\section*{Roothaan coefficients for a doubly degenerate shell}

\subsection*{Premises and conventions}

A linear molecule has fixed nuclei on the $z$ axis and a nonrelativistic, spin-free Hamiltonian. Lengths are in bohr and energies in hartree unless eV is stated. Orbitals are real, orthonormal and the same for both spins. The closed shells, labelled $i,j$, span a space that is invariant under rotations about the axis and reflections in planes containing it. One open shell holds $N$ electrons in the $\pi$ pair
\begin{equation}\label{eq:pair}
\psi_x=u(\rho,z)\cos\varphi,\qquad \psi_y=u(\rho,z)\sin\varphi,
\end{equation}
where $\rho,\varphi,z$ are cylindrical coordinates. The labels $m,n$ run over $x,y$. The repulsion integrals are
\begin{equation}
(pq|rs)=\iint\frac{\psi_p(1)\psi_q(1)\,\psi_r(2)\psi_s(2)}{r_{12}}\,d^3r_1\,d^3r_2,
\end{equation}
with $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|pq)$, so that $K_{pp}=J_{pp}$. We abbreviate $J=J_{xy}$ and $K=K_{xy}$.

Let $h$ be the kinetic energy plus the nuclear attraction. By the Slater--Condon rules, the closed shells contribute their own energy $E_c$, in which we include the nuclear repulsion, and give each open-shell electron the one-electron matrix
\begin{equation}
F_{mn}=h_{mn}+\sum_i\bigl[2(mn|ii)-(mi|in)\bigr].
\end{equation}
The reflection $y\to-y$ gives $F_{xy}=0$, and a quarter turn gives $F_{xx}=F_{yy}\equiv\varepsilon$. A state of $\pi^N$ therefore has the energy
\begin{equation}\label{eq:E}
E=E_c+N\varepsilon+V,
\end{equation}
where $V$ is the mean repulsion among the open-shell electrons.

\subsection*{Problem 1. The independent integrals}

Express all repulsion integrals within the pair through $J$ and $K$, and find the sign of $K$.

\paragraph{Solution.}
An integral with an odd number of $y$ labels changes sign under $y\to-y$ and so vanishes. A quarter turn gives $J_{yy}=J_{xx}$. This leaves $J_{xx}$, $J$ and $K$.

\emph{Stop and predict: does a rotation through a general angle add a further condition?}

It does. The rotated orbital $\psi_x\cos\theta+\psi_y\sin\theta$ has the same self-repulsion as $\psi_x$, because the rotation preserves $r_{12}$. Expanding its density gives
\begin{equation}
J_{xx}=(\cos^4\theta+\sin^4\theta)J_{xx}+2\cos^2\theta\sin^2\theta\,(J+2\mathnormal{K}).
\end{equation}
Since $\cos^4\theta+\sin^4\theta=1-2\cos^2\theta\sin^2\theta$, this requires
\begin{equation}\label{eq:id}
J_{xx}=J+2\mathnormal{K}.
\end{equation}
For the sign, write the Coulomb interaction of two densities $P,Q$ with the transform $\tilde P(\mathbf k)=\int P\,e^{-i\mathbf k\cdot\mathbf r}d^3r$:
\begin{equation}\label{eq:ft}
(P|Q)=\frac{1}{2\pi^2}\int\frac{\tilde P^*\tilde Q}{k^2}\,d^3k.
\end{equation}
The choice $P=Q=\psi_x\psi_y$ shows that $K>0$.

\subsection*{Problem 2. The terms of $\pi^2$}

Find the terms of $\pi^2$ and their energies for one common set of orbitals.

\paragraph{Solution.}
Write $xy$ for $\psi_x(1)\psi_y(2)$, and similarly for the other three products. The matrix of $1/r_{12}$ splits into two blocks:
\begin{equation}
\{xy,\,yx\}:\ \begin{pmatrix}J&K\\K&J\end{pmatrix},\qquad
\{xx,\,yy\}:\ \begin{pmatrix}J_{xx}&K\\K&J_{xx}\end{pmatrix}.
\end{equation}
In each block the eigenvectors are the sum and the difference of the two products. The Pauli principle pairs the antisymmetric function $xy-yx$ with triplet spin and the three symmetric functions with singlet spin.

\emph{Stop and predict: two of the four eigenvalues coincide. Which two?}

Use Eq.~\eqref{eq:id} for the eigenvalues and Eq.~\eqref{eq:pair} for the angular factors:
\begin{equation}
\begin{array}{cccl}
\text{function}&\text{angular factor}&\text{term}&V\\ \hline
(xy-yx)/\sqrt2&\sin(\varphi_2-\varphi_1)&{}^3\Sigma^-&J-K\\
(xy+yx)/\sqrt2&\sin(\varphi_1+\varphi_2)&{}^1\Delta&J+K\\
(xx-yy)/\sqrt2&\cos(\varphi_1+\varphi_2)&{}^1\Delta&J_{xx}-K=J+K\\
(xx+yy)/\sqrt2&\cos(\varphi_2-\varphi_1)&{}^1\Sigma^+&J_{xx}+K=J+3\mathnormal{K}
\end{array}
\end{equation}
The first and last functions are unchanged by rotation, so they are $\Sigma$ states; the superscript is their sign under $\varphi\to-\varphi$. The middle two combine $e^{\pm i(\varphi_1+\varphi_2)}$, with axial angular momentum $\pm2$, and form one $\Delta$ term. With common orbitals, $E_c+2\varepsilon$ cancels from the differences, and
\begin{equation}\label{eq:ladder}
{}^3\Sigma^-,\ {}^1\Delta,\ {}^1\Sigma^+\quad\text{lie at the relative energies}\quad 0,\ 2\mathnormal{K},\ 4\mathnormal{K}.
\end{equation}

\subsection*{Problem 3. The other occupations}

Find $V$ for $\pi^1$, $\pi^3$ and $\pi^4$.

\paragraph{Solution.}
One electron gives a ${}^2\Pi$ term with $V=0$. The filled shell is a ${}^1\Sigma^+$ state, and removing one electron from it leaves four states that form a ${}^2\Pi$ term. In a determinant, each pair of electrons contributes its Coulomb integral, minus its exchange integral if the spins are parallel.

\emph{Stop and predict: how many $J$ and $K$ does the determinant $\psi_x^2\psi_y$ contain?}

Its three pairs contribute $J_{xx}$, $J-K$ and $J$. The six pairs of the filled shell contribute each of these twice. With Eq.~\eqref{eq:id},
\begin{equation}
V(\pi^3)=3\mathnormal{J}+K,\qquad V(\pi^4)=6\mathnormal{J}+2\mathnormal{K}.
\end{equation}
Every term found so far thus has $V=AJ+BK$, with numbers $A,B$ that do not depend on the orbitals.

\subsection*{Problem 4. The coefficients}

Define Roothaan's coefficients $f,a,b$ by
\begin{equation}\label{eq:R}
E=E_c+2f\sum_m F_{mm}+f^2\sum_{m,n}\bigl(2aJ_{mn}-bK_{mn}\bigr),
\end{equation}
where the double sum includes $m=n$. Determine them for each term by matching the coefficients of $\varepsilon$, $J$ and $K$.

\paragraph{Solution.}
The one-electron part is $4f\varepsilon$. Comparison with Eq.~\eqref{eq:E} gives $f=N/4$, the occupied fraction of the four spin orbitals. The double sums are
\begin{equation}
\sum_{m,n}J_{mn}=2\mathnormal{J}_{xx}+2\mathnormal{J}=4\mathnormal{J}+4\mathnormal{K},\qquad
\sum_{m,n}K_{mn}=2\mathnormal{J}_{xx}+2\mathnormal{K}=2\mathnormal{J}+6\mathnormal{K},
\end{equation}
so Eq.~\eqref{eq:R} assigns the repulsion
\begin{equation}\label{eq:VR}
V=f^2\bigl[(8a-2b)J+(8a-6b)K\bigr].
\end{equation}
Equation~\eqref{eq:id} has reduced three integrals to two, and we have two conditions for two unknowns: $f^2(8a-2b)=A$ and $f^2(8a-6b)=B$. Their solution is
\begin{equation}\label{eq:ab}
f=\frac N4,\qquad a=\frac{3\mathnormal{A}-B}{N^2},\qquad b=\frac{4(A-B)}{N^2}.
\end{equation}

\emph{Stop and predict: which term needs a negative $b$?}

A negative $b$ means $B>A$, which holds for ${}^1\Sigma^+$ of $\pi^2$. The full result is
\begin{equation}\label{eq:table}
\begin{array}{cc|cc|ccc}
\text{shell}&\text{term}&A&B&f&a&b\\ \hline
\pi^1&{}^2\Pi&0&0&1/4&0&0\\
\pi^2&{}^3\Sigma^-&1&-1&1/2&1&2\\
\pi^2&{}^1\Delta&1&1&1/2&1/2&0\\
\pi^2&{}^1\Sigma^+&1&3&1/2&0&-2\\
\pi^3&{}^2\Pi&3&1&3/4&8/9&8/9\\
\pi^4&{}^1\Sigma^+&6&2&1&1&1
\end{array}
\end{equation}
For a pair $u\cos\lambda\varphi$, $u\sin\lambda\varphi$ with any positive integer $\lambda$, a rotation through $\theta/\lambda$ produces the mixing of Problem 1. The same coefficients follow, with axial angular momenta $\pm\lambda$ in the $\Pi$ rows and $\pm2\lambda$ in the $\Delta$ row.

\subsection*{Problem 5. A check by averaging}

Find $a$ and $b$ for the mean energy of all states of $\pi^N$, and compare with Eq.~\eqref{eq:table}.

\paragraph{Solution.}
A trace does not depend on the basis, so we may average over determinants. The six pairs of spin orbitals occur equally often among them, and their repulsions add up to $6\mathnormal{J}+2\mathnormal{K}$. Each of the $N(N-1)/2$ electron pairs therefore contributes $J+K/3$ on average. Equation~\eqref{eq:ab} gives
\begin{equation}
\bar a=\bar b=\frac{4(N-1)}{3\mathnormal{N}}.
\end{equation}

\emph{Stop and predict: for which $N$ must this reproduce a single row of the table?}

For $N=1,3,4$ the configuration has one term, and the formula returns $0$, $8/9$ and $1$. For $N=2$ it gives $2/3$. Weighting the three terms by their degeneracies $3,2,1$ agrees: $\bar a=(3+1+0)/6$ and $\bar b=(6+0-2)/6$.

\subsection*{Problem 6. Separate orbitals for each term}

Number the terms ${}^3\Sigma^-$, ${}^1\Delta$, ${}^1\Sigma^+$ of $\pi^2$ as $1,2,3$. Minimise Eq.~\eqref{eq:R} for each over the same family of orbitals obeying the premises, and suppose that the minima $E_1,E_2,E_3$ are attained, with exchange integrals $K_1,K_2,K_3$. Bound the two gaps.

\paragraph{Solution.}
Equation~\eqref{eq:ladder} holds for every set of orbitals in the family.

\emph{Stop and predict: can separate minimisation reverse the order of two terms?}

Evaluated with the optimal orbitals of term 1, term 2 has the energy $E_1+2\mathnormal{K}_1$, which cannot lie below its minimum $E_2$. Evaluated with the optimal orbitals of term 2, term 1 has the energy $E_2-2\mathnormal{K}_2$, which cannot lie below $E_1$. The same two comparisons for terms 2 and 3 complete the chain
\begin{equation}\label{eq:chain}
0<2\mathnormal{K}_3\le E_3-E_2\le 2\mathnormal{K}_2\le E_2-E_1\le 2\mathnormal{K}_1.
\end{equation}
The order is preserved, and the upper gap cannot exceed the lower one.

\subsection*{Problem 7. Integrals for a model of B$_2$}

Place the ten electrons of B$_2$ in the configuration $1\sigma_g^2\,1\sigma_u^2\,2\sigma_g^2\,2\sigma_u^2\,1\pi_u^2$, with nuclei at $z=\pm R/2$. Model the open shell by one Gaussian of exponent $\gamma$ on each atom:
\begin{equation}
\psi_x=Cx\,e^{-\gamma\rho^2}g(z),\qquad
g(z)=e^{-\gamma(z-R/2)^2}+e^{-\gamma(z+R/2)^2},
\end{equation}
and likewise for $\psi_y$. These orbitals are odd under inversion, and orthogonal to the $\sigma$ shells by axial symmetry. Reduce $J$ and $K$ to one-dimensional integrals.

\paragraph{Solution.}
Put $\tau=\gamma R^2$ and $S=e^{-\tau/2}$. The square $g^2$ consists of Gaussians of exponent $2\gamma$ on the two nuclei and one at the midpoint with weight $2S$. Normalisation gives $C^{-2}=(1+S)(\pi/2\gamma)^{3/2}/(2\gamma)$. With $\mathbf k=2\sqrt\gamma\,\mathbf q$, the densities have the transforms
\begin{equation}
\widetilde{\psi_m^2}=(1-q_m^2)\,e^{-q^2/2}G,\qquad
\widetilde{\psi_x\psi_y}=-q_xq_y\,e^{-q^2/2}G,\qquad
G=\frac{\cos(\sqrt\tau\,q_z)+S}{1+S}.
\end{equation}
Insert these in Eq.~\eqref{eq:ft} and use
\begin{equation}\label{eq:t}
\frac{e^{-q^2}}{q^2}=2\int_0^1e^{-q^2/t^2}\,\frac{dt}{t^3}.
\end{equation}
The weight $e^{-q^2/t^2}$ integrates to $\pi^{3/2}t^3$. Under it, $q_x^2$ and $q_y^2$ each average to $t^2/2$, and $\cos\kappa q_z$ averages to $e^{-\kappa^2t^2/4}$.

\emph{Stop and predict: which polynomials in $t$ distinguish $J$ from $K$?}

The three directions average independently, so $(1-q_x^2)(1-q_y^2)$ becomes $(1-t^2/2)^2$ and $q_x^2q_y^2$ becomes $t^4/4$. Hence
\begin{equation}\label{eq:JK}
J=2\sqrt{\frac\gamma\pi}\int_0^1\Bigl(1-\frac{t^2}{2}\Bigr)^2W\,dt,\qquad
K=2\sqrt{\frac\gamma\pi}\int_0^1\frac{t^4}{4}\,W\,dt,
\end{equation}
where $W$ is the average of $G^2$:
\begin{equation}
W=\frac{\frac12+S^2+2S\,e^{-\tau t^2/4}+\frac12e^{-\tau t^2}}{(1+S)^2}.
\end{equation}

\subsection*{Problem 8. The three terms of B$_2$ $\pi_u^2$}

Keep $E_c$ fixed, and model $F$ by the kinetic energy plus the attraction of a point charge $Z$ at each nucleus. Take an assumed effective charge $Z=2$ and an assumed bond length $R=3$ bohr. Optimise $\gamma$ for each term and find the term spacings of this model.

\paragraph{Solution.}
Two odd orbitals give an even state, so the terms are ${}^3\Sigma_g^-$, ${}^1\Delta_g$ and ${}^1\Sigma_g^+$, each with $f=1/2$. Write $\varepsilon=T-2ZU$, where $T$ is the kinetic energy and $U$ the mean inverse distance from one nucleus. The $x$, $y$ and $z$ derivatives in $\frac12\int|\nabla\psi_x|^2d^3r$ give, in that order,
\begin{equation}
T=\frac{3\gamma}{2}+\frac\gamma2+\frac\gamma2\Bigl(1-\frac{\tau S}{1+S}\Bigr).
\end{equation}
For $U$, take $P=\psi_x^2$ in Eq.~\eqref{eq:ft} and let $Q$ be a unit point charge at one nucleus; the even part of its transform is $\cos(\sqrt\tau\,q_z)$. Equation~\eqref{eq:t}, with $q^2/2$ in place of $q^2$, leads to
\begin{equation}
U=\frac{2}{1+S}\sqrt{\frac{2\gamma}{\pi}}\int_0^1(1-t^2)\Bigl[\tfrac12+\tfrac12e^{-2\tau t^2}+S\,e^{-\tau t^2/2}\Bigr]dt.
\end{equation}
With Eqs.~\eqref{eq:VR} and \eqref{eq:JK}, one function of $\gamma$ serves all three terms:
\begin{equation}
E-E_c=2(T-2ZU)+\Bigl(2a-\frac b2\Bigr)J+\Bigl(2a-\frac{3b}{2}\Bigr)K.
\end{equation}

\emph{Stop and predict: which term will have the smallest $K$, and will the singlets lie above or below the positions $2\mathnormal{K}_1$ and $4\mathnormal{K}_1$?}

Numerical minimisation gives the following values, with $\gamma$ in bohr$^{-2}$ and energies in hartree.
\begin{center}
\begin{tabular}{cccccc}
term&$(a,b)$&$\gamma$&$J$&$K$&$E-E_c$\\ \hline
${}^3\Sigma_g^-$&$(1,2)$&0.2336&0.3403&0.01841&$-1.9161$\\
${}^1\Delta_g$&$(1/2,0)$&0.2320&0.3395&0.01840&$-1.8793$\\
${}^1\Sigma_g^+$&$(0,-2)$&0.2304&0.3386&0.01838&$-1.8425$
\end{tabular}
\end{center}
Both $\gamma$ and $K$ fall from row to row, so ${}^1\Sigma_g^+$ has the most diffuse orbitals and the smallest exchange integral. The gaps are $E_2-E_1=1.0016$ eV and $E_3-E_2=1.0006$ eV. They lie on either side of $2\mathnormal{K}_2=1.0011$ eV, as Eq.~\eqref{eq:chain} requires.

With the triplet orbitals used for all three terms, the singlets of the model lie $2\mathnormal{K}_1=1.0021$ eV and $4\mathnormal{K}_1=2.0043$ eV above ${}^3\Sigma_g^-$. Optimising each with its own Roothaan coefficients lowers ${}^1\Delta_g$ to 1.0016 eV and ${}^1\Sigma_g^+$ to 2.0023 eV above the triplet.

Compared at a common exponent, the three terms are equally spaced by twice the exchange integral, as the plot of $E-E_c$ against $\gamma$ for $Z=2$ and $R=3$ bohr shows. The singlet minima lie only slightly to the left of the marked triplet optimum, $\gamma=0.2336$ bohr$^{-2}$. The curves are nearly flat there, so separate optimisation barely changes the gaps.

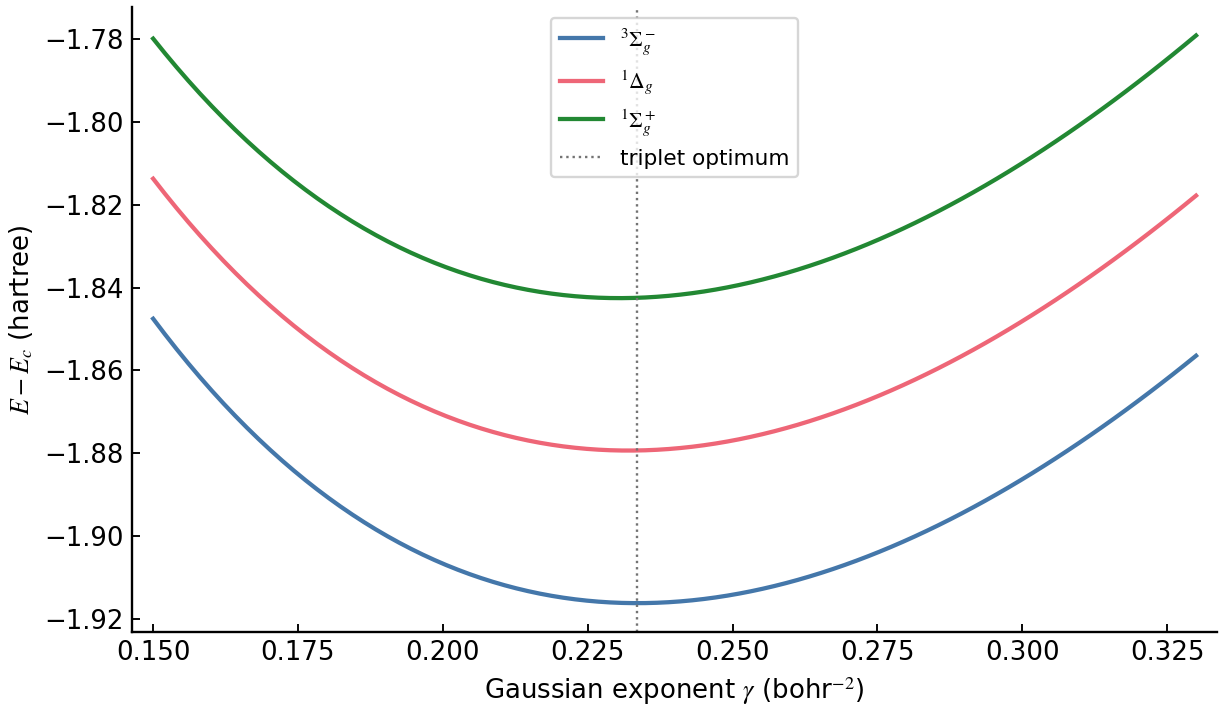

